## Grain parameters from Preston's law

**Lecturer:** Alumina grains in a polymer pad slide over copper at $V=$ 0.6 m/s. These readings are made up for the exercise:

| Pressure $P$ (kPa) | 10 | 20 | 30 | 40 |
|---|---|---|---|---|
| Height removal rate $r$ (nm/s) | 5.1 | 9.8 | 15.3 | 19.8 |

The hardness is $H=$ 1.5 GPa. Independent relative standard errors are $s=$ 3 % per rate and $\eta=$ 5 % for $H$; $P$ and $V$ count as error-free. A short stroke on fresh copper leaves one groove per touching grain. A random sample of $N=$ 100 grooves has mean depth $\bar\delta=$ 2.04 nm and mean width $\bar w=$ 52.3 nm. Find the grain radius $R$, the protrusion decay length $L$ and the fraction $f$ of groove volume removed.

**Student:** Under which premises?

**Lecturer:** Identical rigid spheres, on a pad treated as a rigid backing, carry the whole load. Each ploughs flat, perfectly plastic copper, with constant $H$ and $f$. At depth $\delta\ll R$ the groove is parabolic, with half-width $a=\sqrt{2R\delta}$. The front half of the contact bears the pressure $H$, so load and groove cross-section are

$$F=\tfrac12\pi a^2H=\pi RH\delta,\qquad A=\tfrac43a\delta=\tfrac43\sqrt{2R}\,\delta^{3/2}.$$

**Student:** Then $A\propto F^{3/2}$. How can the rate be linear in pressure?

**Lecturer:** Let $n_0e^{-z/L}$ grains per area protrude beyond height $z\ge0$, with $L\ll R$. At gap $d>0$, $n=n_0e^{-d/L}$ of them touch. Their depths have probability density $e^{-\delta/L}/L$, independent of $d$, so $\langle\delta^k\rangle=\Gamma(k+1)L^k$. Pressure recruits grains without changing their mean depth:

$$P=n\langle F\rangle=n\pi RHL,\qquad r=fnV\langle A\rangle=fnV\sqrt{2\pi R}\,L^{3/2}.$$

Eliminating $n$ gives Preston's law for $P<n_0\pi RHL$:

$$r=KPV,\qquad K=\frac fH\sqrt{\frac{2L}{\pi R}}.$$

Complete removal corresponds to $f=1$.

**Student:** Do the readings support that exponent?

**Lecturer:** Least squares of $\ln r$ against $x=\ln P$ gives slope 0.99, with standard error $s/\sqrt{\sum(x_i-\bar x)^2}=$ 0.03, consistent with one. Averaging the four values of $\ln[r/(PV)]$ gives $K=$ 8.35 × 10⁻¹³ Pa⁻¹, with relative error $s/2$.

**Student:** One number cannot fix three unknowns.

**Lecturer:** The grooves supply the other two. With $w=2a$, we have $\langle\delta\rangle=L$ and $\langle w\rangle=\sqrt{2\pi RL}$. Inserting the sample means,

$$L=\bar\delta,\qquad R=\frac{\bar w^2}{2\pi\bar\delta},\qquad f=\frac{KH\bar w}{2\bar\delta}.$$

**Student:** But both means come from the same grooves. Their errors aren't independent.

**Lecturer:** So we keep their covariance. Take the individual groove readings as error-free, and let $u$ and $v$ be the relative sampling errors of $\bar\delta$ and $\bar w$. The moments give

$$\frac{\langle\delta^2\rangle}{\langle\delta\rangle^2}=2,\qquad\frac{\langle w^2\rangle}{\langle w\rangle^2}=\frac4\pi,\qquad\frac{\langle\delta w\rangle}{\langle\delta\rangle\langle w\rangle}=\frac32.$$

Subtracting one and dividing by $N$,

$$\operatorname{Var}u=\frac1N,\qquad\operatorname{Var}v=\frac{4/\pi-1}{N},\qquad\operatorname{Cov}(u,v)=\frac1{2N}.$$

To first order, $\Delta L/L=u$, $\Delta R/R=2v-u$ and $\Delta f/f=\Delta K/K+\Delta H/H+v-u$. Squaring and averaging gives the standard errors $\sigma$:

$$\frac{\sigma_L^2}{L^2}=\frac1N,\qquad\frac{\sigma_R^2}{R^2}=\frac{16/\pi-5}{N},\qquad\frac{\sigma_f^2}{f^2}=\frac{s^2}4+\eta^2+\frac{4/\pi-1}{N}.$$

The model's parameters are therefore

- $L=$ 2.04 ± 0.20 nm,
- $R=$ 213 ± 7 nm,
- $f=$ 0.0161 ± 0.0012.

The ratio $L/R=$ 0.0096 agrees with the shallow-groove premise.

**Student:** Did the covariance matter?

**Lecturer:** Dropping it would raise the relative error of $f$ from 7.4 % to 12.4 %. A sample of deeper grooves is also wider, so the two errors partly cancel in $\bar w/\bar\delta$.

More grooves shrink the errors of $L$ and $R$ as $N^{-1/2}$, but that of $f$ levels off at $\sqrt{s^2/4+\eta^2}=$ 5.2 %, the floor set by $K$ and $H$. The curves are the first-order relative standard errors against the sample size $N$, at fixed $s=$ 3 % and $\eta=$ 5 %. Dropping the covariance overstates the error of $f$ most for small samples.

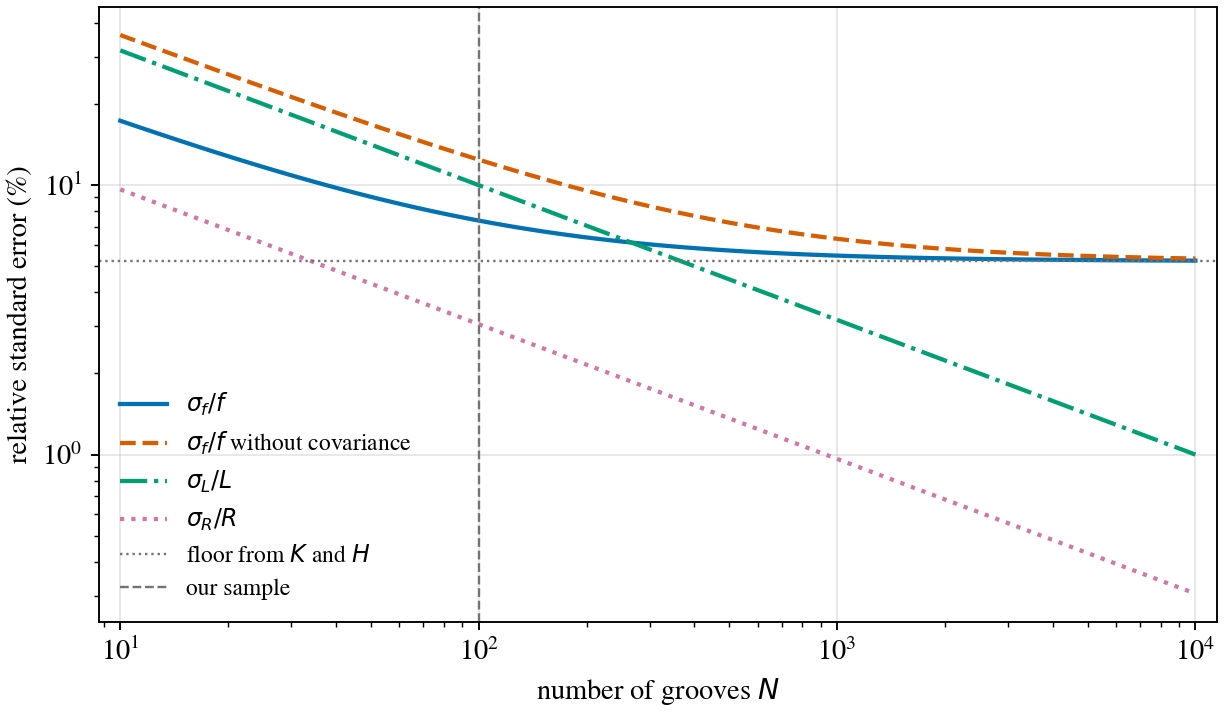

